\subsection*{A wrong attempt}

\textbf{Lecturer.} Your excitation energies for ethylene are wrong. State the model and repeat the attempt, so that we can find the faulty line.

\textbf{Student.} I put $N=2$ electrons into the Pariser--Parr--Pople Hamiltonian for two orthonormal $\pi$ orbitals,
\begin{equation}
H=-t\sum_\sigma\bigl(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\bigr)+U\sum_{\mu=1}^{2}n_{\mu\uparrow}n_{\mu\downarrow}+V(n_1-1)(n_2-1).
\end{equation}
I assume $t=2.5$ eV, $U=11$ eV and $V=7$ eV, so all numbers belong to this model. The Hartree--Fock (HF) spin orbitals are real and canonical, with $i,j$ occupied and $a,b$ virtual; $(pq|rs)$ is the repulsion between densities $pq$ and $rs$, and $\hbar=1$.

The restricted HF determinant $\Phi_0$, of energy $E_0$, fills the bonding orbital $g$ and leaves the antibonding orbital $u$ empty. The one-electron part $h$ has $h_{gg}=-t-V$ and $h_{uu}=t-V$. With $J=(gg|gg)=(gg|uu)=(U+V)/2$ and $K=(gu|gu)=(U-V)/2$,
\begin{equation}
E_0=-2t+K,\qquad \varepsilon_g=-t+K,\qquad \varepsilon_u=t+J.
\end{equation}
I read $\varepsilon_a$ as the energy of the promoted electron among its $N-1$ companions. The orbital gap then already contains the attraction to the hole, and I add the coupling between transition densities:
\begin{equation}\label{eq:wrong}
A^{\mathrm{wrong}}_{ia,jb}=\delta_{ij}\delta_{ab}(\varepsilon_a-\varepsilon_i)+(ia|jb).
\end{equation}
The sum and difference of the two spin-conserving promotions $g\to u$ are the singlet and triplet, with eigenvalues
\begin{equation}
\omega_S^{\mathrm{wrong}}=2t+U=16.0\ \mathrm{eV},\qquad
\omega_T^{\mathrm{wrong}}=2t+V=12.0\ \mathrm{eV}.
\end{equation}

\subsection*{The symptom}

\textbf{Lecturer.} Then raise $U$ and $V$ by the same constant $\kappa$. The Hamiltonian changes by
\begin{equation}
\Delta H=\tfrac12\kappa\,(N-1)(N-2),\qquad N=n_1+n_2,
\end{equation}
which vanishes for two electrons. No two-electron level moves, yet both your excitation energies rise by $\kappa$.

\textbf{Student.} That rise comes from $\varepsilon_u$, and $\varepsilon_u$ solves the HF equations correctly.

\textbf{Lecturer.} It does. But $\Delta H=\kappa$ for $N=3$: your virtual level moves like a three-electron energy.

\subsection*{The faulty line}

\textbf{Lecturer.} The fault is Eq.~\eqref{eq:wrong}, through your reading of $\varepsilon_a$. Write $E[\Phi]$ for the expectation value of $H$. With frozen orbitals, Koopmans' theorem gives $-\varepsilon_i=E[c_i\Phi_0]-E_0$ and
\begin{equation}
\varepsilon_a=h_{aa}+\sum_j\bigl[(aa|jj)-(ja|ja)\bigr]=E[c_a^\dagger\Phi_0]-E_0 .
\end{equation}
The sum covers all $N$ occupied spin orbitals, so $\varepsilon_a$ describes electron number $N+1$. In $\Phi_i^a=c_a^\dagger c_i\Phi_0$, orbital $i$ is empty, and its term must be removed:
\begin{equation}
E[\Phi_i^a]-E_0=\varepsilon_a-\varepsilon_i-(ii|aa)+(ia|ia).
\end{equation}
Your matrix lacks $-(ii|aa)$: your promoted electron is still repelled by the charge it left behind.

\textbf{Student.} That patches one determinant. Why should response theory produce the same term?

\subsection*{The mended derivation}

\textbf{Lecturer.} Because the exchange field responds too. Time-dependent HF (TDHF) evolves the density matrix $\rho_{rs}=\langle c_s^\dagger c_r\rangle$ by
\begin{equation}
\mathrm{i}\dot\rho=[F,\rho],\qquad F_{pq}=h_{pq}+\sum_{rs}\bigl[(pq|sr)-(pr|sq)\bigr]\rho_{rs}.
\end{equation}
To first order about $\Phi_0$,
\begin{equation}
\begin{aligned}
\mathrm{i}\,\delta\dot\rho_{ai}&=(\varepsilon_a-\varepsilon_i)\,\delta\rho_{ai}+\delta F_{ai},\\
-\mathrm{i}\,\delta\dot\rho_{ia}&=(\varepsilon_a-\varepsilon_i)\,\delta\rho_{ia}+\delta F_{ia}.
\end{aligned}
\end{equation}
Let $X_{ia}$ and $Y_{ia}$ be the amplitudes of $e^{-\mathrm{i}\omega\tau}$ in $\delta\rho_{ai}$ and $\delta\rho_{ia}$, with $\tau$ the time. Collecting terms gives the Casida form
\begin{equation}
\begin{pmatrix}A&B\\B&A\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}X\\-Y\end{pmatrix},
\end{equation}
with
\begin{equation}
\begin{aligned}
A_{ia,jb}&=\delta_{ij}\delta_{ab}(\varepsilon_a-\varepsilon_i)+(ia|jb)-(ij|ab)=\langle\Phi_i^a|H-E_0|\Phi_j^b\rangle,\\
B_{ia,jb}&=(ia|jb)-(ib|ja)=\langle\Phi_0|H|\Phi_{ij}^{ab}\rangle.
\end{aligned}
\end{equation}
The last equalities follow from the Slater--Condon rules, with $\Phi_{ij}^{ab}=c_a^\dagger c_i\,c_b^\dagger c_j\Phi_0$. Setting $B=0$, the Tamm--Dancoff approximation, leaves $AX=\omega X$. This diagonalises $H-E_0$ among single excitations: it is configuration interaction singles (CIS).

\textbf{Student.} I also left out $B$. Couldn't that be the real culprit?

\textbf{Lecturer.} No. Here $B=\pm K$, with the upper sign for the singlet, and $K$ is independent of $\kappa$, so it cannot cancel the drift. Restoring $-J$ gives $A=2t\pm K$, whence
\begin{equation}
\omega^{\mathrm{CIS}}=2t\pm K,\qquad
\omega^{\mathrm{TDHF}}=\sqrt{A^2-B^2}=2\sqrt{t(t\pm K)}.
\end{equation}
Both are independent of $\kappa$, and the TDHF roots are real because our parameters satisfy $t>K>0$.

\subsection*{The size of the error}

\textbf{Student.} Still, my values are too high. Doesn't the variational principle allow that?

\textbf{Lecturer.} It applies to total energies that are expectation values of $H$ in two-electron states, which your $E_0+\omega^{\mathrm{wrong}}$ are not. Brillouin's theorem, $\langle\Phi_0|H|\Phi_i^a\rangle=0$, makes $E_0$ and the $E_0+\omega^{\mathrm{CIS}}$ the eigenvalues of $H$ projected onto the reference and singles. By the Hylleraas--Undheim--MacDonald theorem, each of these, in ascending order, bounds the eigenvalue of $H$ of the same rank from above.

In the site basis, the triplet lies at $0$ and the odd ionic singlet at $U-V$, so $E_0+\omega^{\mathrm{CIS}}$ meets both bounds with equality. The even singlets, covalent at $0$ and ionic at $U-V$, couple with strength $2t$, giving the ground-state energy $K-\sqrt{K^2+4t^2}$. Full diagonalisation therefore yields $\omega=\sqrt{K^2+4t^2}\pm K$.

\begin{center}
\begin{tabular}{lcc}
\hline
Method & $\omega_S$ (eV) & $\omega_T$ (eV)\\
\hline
Wrong attempt & 16.00 & 12.00\\
CIS & 7.00 & 3.00\\
TDHF & 6.71 & 2.24\\
Full diagonalisation & 7.39 & 3.39\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} But then the CIS excitation energies are too low.

\textbf{Lecturer.} By $\sqrt{K^2+4t^2}-2t=0.385$ eV, the height of $E_0$ above the ground state: a difference of upper bounds need not be an upper bound. Your slip instead raises both CIS values by $J=9.00$ eV, making the singlet 2.29 times and the triplet 4.00 times its CIS value.

The plot below shows the excitation energies when $U=11$ eV and $V=7$ eV are both shifted by $\kappa$, with $t=2.5$ eV and $K=2.0$ eV fixed. Your two lines rise with unit slope, although no two-electron level moves. The CIS lines are flat, like those from full diagonalisation, and stay 0.385 eV below them for every $\kappa$.

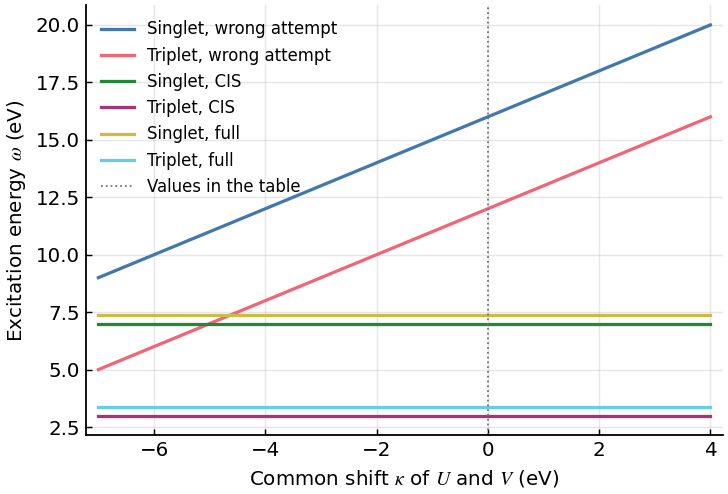

